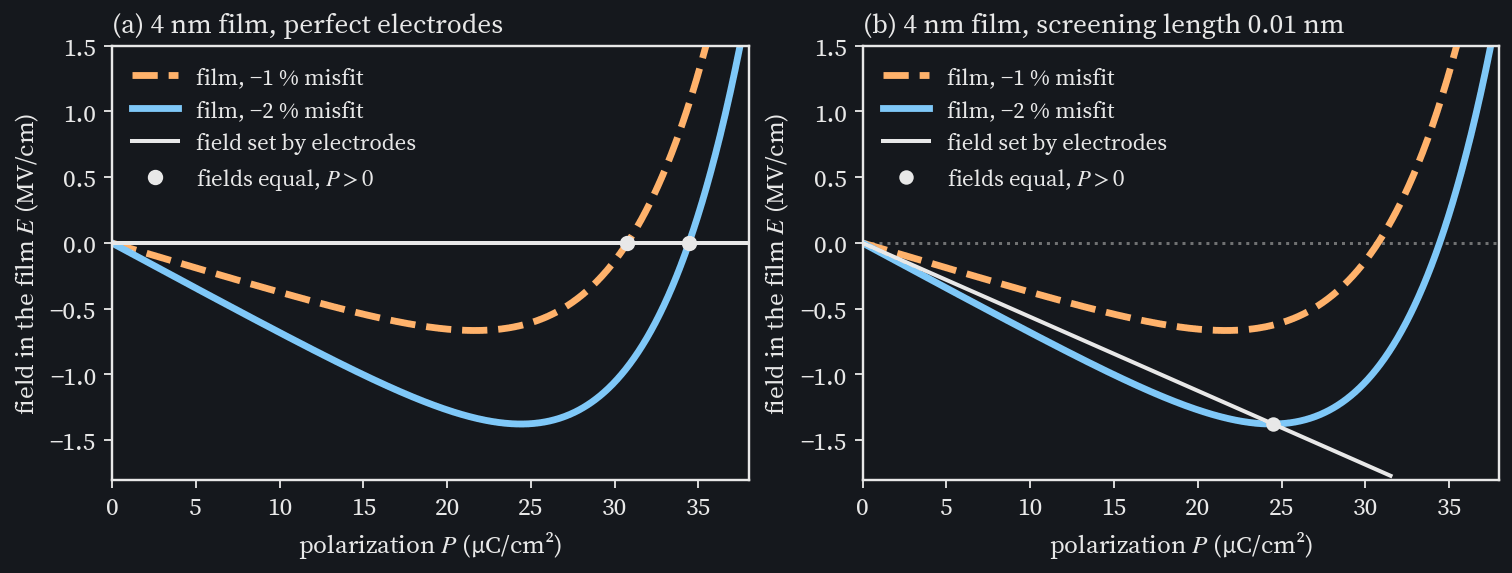

**1. In panel (a), doubling the compression nearly doubles the steepness with which the film curve leaves the origin. Why do the two white dots lie so close together?**

Each film curve gives the field needed to hold a uniform polarization $P$ along the film normal. They come from a Landau model with rough barium titanate constants at 300 K. Perfect electrodes at short circuit allow no field, so the film settles where its curve returns to zero.

The misfit changes only the term linear in $P$, and with it the starting slope. At $P=10$ µC/cm² the blue curve lies about 1.8 times as deep as the orange one. The return to zero is governed mainly by a steep $P^7$ term, which is the same for both films. If that term alone balanced the linear one, $P^6$ would be proportional to the starting slope, and the polarizations would differ by a factor $1.8^{1/6}\approx1.10$. The dots give about 1.12; the weaker $P^3$ and $P^5$ terms account for the small excess. With perfect electrodes, then, losing half the misfit costs little polarization.

**2. Panel (b) changes only the electrodes. Why does the orange film now have no dot?**

Real electrodes screen the surface charge over a finite length $\lambda$, which leaves a field opposing the polarization:

$$E=-\frac{2\lambda P}{\epsilon_0(d+2\lambda)},$$

where $d$ is the film thickness, $\epsilon_0$ the vacuum permittivity, and the film's background relative permittivity is taken as 1. This is the sloping white line. A polarized state needs a crossing away from the origin.

For both films, the higher-order terms are positive, so the ratio $E/P$ only rises as $P$ grows. A curve can therefore meet the white line at $P>0$ only if it starts out below it. Blue does; orange starts above and never comes back. The half of the misfit that was worth about a tenth of the polarization in (a) now decides whether the uniform state exists at all.

**3. The dot in (b) sits almost exactly at the bottom of the blue curve. Is that state stable?**

Under a fixed field, it would be at the edge of stability: the curve is flat there, so a small change in $P$ meets almost no restoring field. But here the field changes with $P$. Increase $P$ slightly and the white line drops below the blue curve: the electrodes supply a more negative field than the film needs, which pushes $P$ back. Decrease $P$ and the mismatch reverses, driving $P$ up again.

The test is thus whether the film curve crosses the white line from below to above as $P$ increases. The dot passes. The origin fails for blue, since the curve leaves it on the lower side. That the dot falls at the minimum is a coincidence of the chosen $\lambda$ and $d$; its stability doesn't depend on it.

**4. How thin can the blue film become before its uniform polarization vanishes, and how thick must the orange film be to gain one?**

Since $\lambda\ll d$, the slope of the white line varies nearly as $1/d$. Thinning the film swings the line downward about the origin, and the polarized state disappears when the line matches the film's starting slope.

Both the blue curve and the white line are still nearly straight at $P=10$ µC/cm², where they lie near $-0.68$ and $-0.56$ MV/cm. Hence

$$d_c\approx4\ \text{nm}\times\frac{0.56}{0.68}\approx3.3\ \text{nm}.$$

Repeat this with the orange depth at the same $P$, and the threshold comes out near 6 nm: halving the misfit almost doubles the minimum thickness.

The near-straightness also shows how abruptly the polarization is lost. Blue and white form a narrow wedge, so a small rotation of the line moves their crossing a long way. Between 4 and 3.3 nm, the dot travels all the way from the bottom of the blue curve to the origin. These thresholds concern a single domain; a real film can break into stripe domains and lose its uniform state somewhat earlier.